**Lecturer:** Consider polysilicon facets in an HBr–O₂ gate etch. Each starts under 10 nm of a model passivating film and is exposed for 60 s. These film losses were made for the exercise and rounded as data are; a negative loss means growth.

| Angle from vertical, $\alpha$ (°) | Loss, $d$ (nm) |
|---:|---:|
| 3 | −1.3 |
| 10 | 0.4 |
| 20 | 3.1 |
| 30 | 5.4 |

Errors in $d$ are independent with standard deviation $\sigma=$ 0.1 nm; angles are exact. Find the removal yield $Y$ (film units per ion), the deposition probability $s$ (film units per passivating particle) and the critical angle.

**Student:** Why should angle matter? The ions are the same.

**Lecturer:** They arrive vertically, with flux $\Gamma_i$ through a horizontal plane. Per unit facet area that is $\Gamma_i\sin\alpha$. The passivating flux $\Gamma_p$ per unit facet area is taken equal on all facets, and $Y$ and $s$ are constant. With $n$ film units per volume and exposure time $t$,

$$d=Px-Q,\quad x=\sin\alpha,\quad P=\frac{Y\Gamma_i t}{n},\quad Q=\frac{s\Gamma_p t}{n}.$$

Least squares over the four points, with bars for means, gives

$$P=\frac{\sum(x_i-\bar x)d_i}{S},\quad Q=P\bar x-\bar d,\quad S=\sum(x_i-\bar x)^2.$$

Thus $P=$ 15.1 nm and $Q=$ 2.13 nm.

**Student:** That's two lengths, not $Y$ and $s$.

**Lecturer:** Take $\Gamma_i=$ 10¹⁵ cm⁻² s⁻¹ and $\Gamma_p=$ 10¹⁶ cm⁻² s⁻¹ as given, and assume $n=$ 2 × 10²² cm⁻³. Then $Y=nP/(\Gamma_i t)=$ 0.503 and $s=nQ/(\Gamma_p t)=$ 0.00711.

**Student:** So the critical angle inherits your assumed density?

**Lecturer:** No. Setting $d=0$ cancels $n$ and $t$:

$$\sin\alpha_c=u=\frac{Q}{P}=\frac{s\Gamma_p}{Y\Gamma_i}.$$

Hence $\alpha_c=$ 8.12°. Steeper facets, with $\alpha<\alpha_c$, gain film and stay covered; shallower ones lose film and clear if exposed long enough. If silicon etches only where clear, $\alpha_c$ is the limiting taper of a protected wall.

The angle from vertical, $\alpha$, is varied in the plot of the fitted film loss $d$ and the four tabulated losses, with both fluxes and the exposure of 60 s held fixed. The fit crosses zero at $\alpha_c=$ 8.12°, with film growth on the steeper side and net removal on the shallower side.

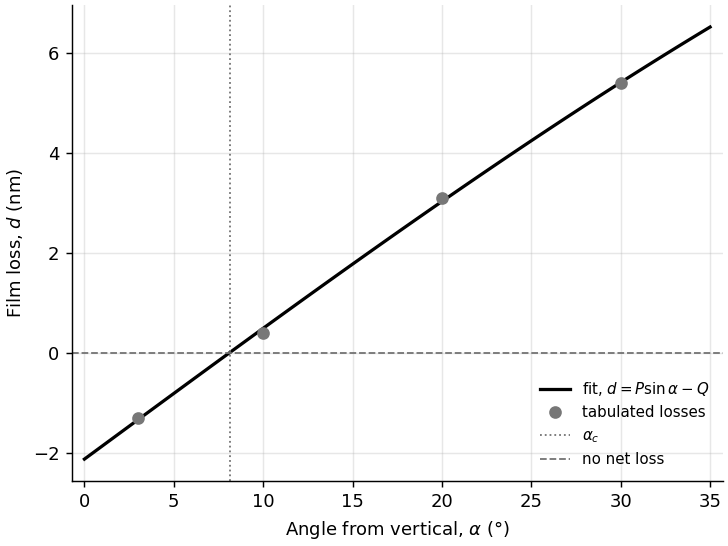

**Student:** For its error I'll add the relative errors of $P$ and $Q$ in quadrature.

**Lecturer:** They share the same data:

$$\sigma_P^2=\frac{\sigma^2}{S},\quad \sigma_Q^2=\sigma^2\left(\frac14+\frac{\bar x^2}{S}\right),\quad \operatorname{cov}(P,Q)=\frac{\bar x\sigma^2}{S}.$$

Write $u=\bar x-\bar d/P$ instead. Since $\sum(x_i-\bar x)=0$, $\bar d$ and $P$ are uncorrelated. To first order, $\delta u=-\delta\bar d/P+\bar d\,\delta P/P^2$, and $\bar d/P=\bar x-u$, so

$$\sigma_u=\frac{\sigma}{P}\sqrt{\frac14+\frac{(\bar x-u)^2}{S}},\qquad \sigma_{\alpha_c}=\frac{\sigma_u}{\sqrt{1-u^2}}\ \text{(radians)}.$$

This gives $\sigma_u=$ 0.0041, against your 0.0068, and $\sigma_{\alpha_c}=$ 0.24°.

**Student:** And $Y$ and $s$?

**Lecturer:** Give each flux an independent relative standard error $f=$ 0.1, and hold $n$ fixed. To first order,

$$\frac{\sigma_Y}{Y}=\sqrt{\frac{\sigma_P^2}{P^2}+f^2},\qquad \frac{\sigma_s}{s}=\sqrt{\frac{\sigma_Q^2}{Q^2}+f^2}.$$

So $\sigma_Y=$ 0.051 and $\sigma_s=$ 7.8 × 10⁻⁴. The fitted angle needs neither flux, so $f$ leaves it unchanged.

**Student:** Then more passivant merely tilts the limit further?

**Lecturer:** Until $s\Gamma_p=Y\Gamma_i$. There even a horizontal facet has no net removal; above it, every facet gains film. With $Y$, $s$ and $\Gamma_i$ fixed, that threshold lies at $1/u=$ 7.08 times the present $\Gamma_p$, with standard error $\sigma_u/u^2=$ 0.21.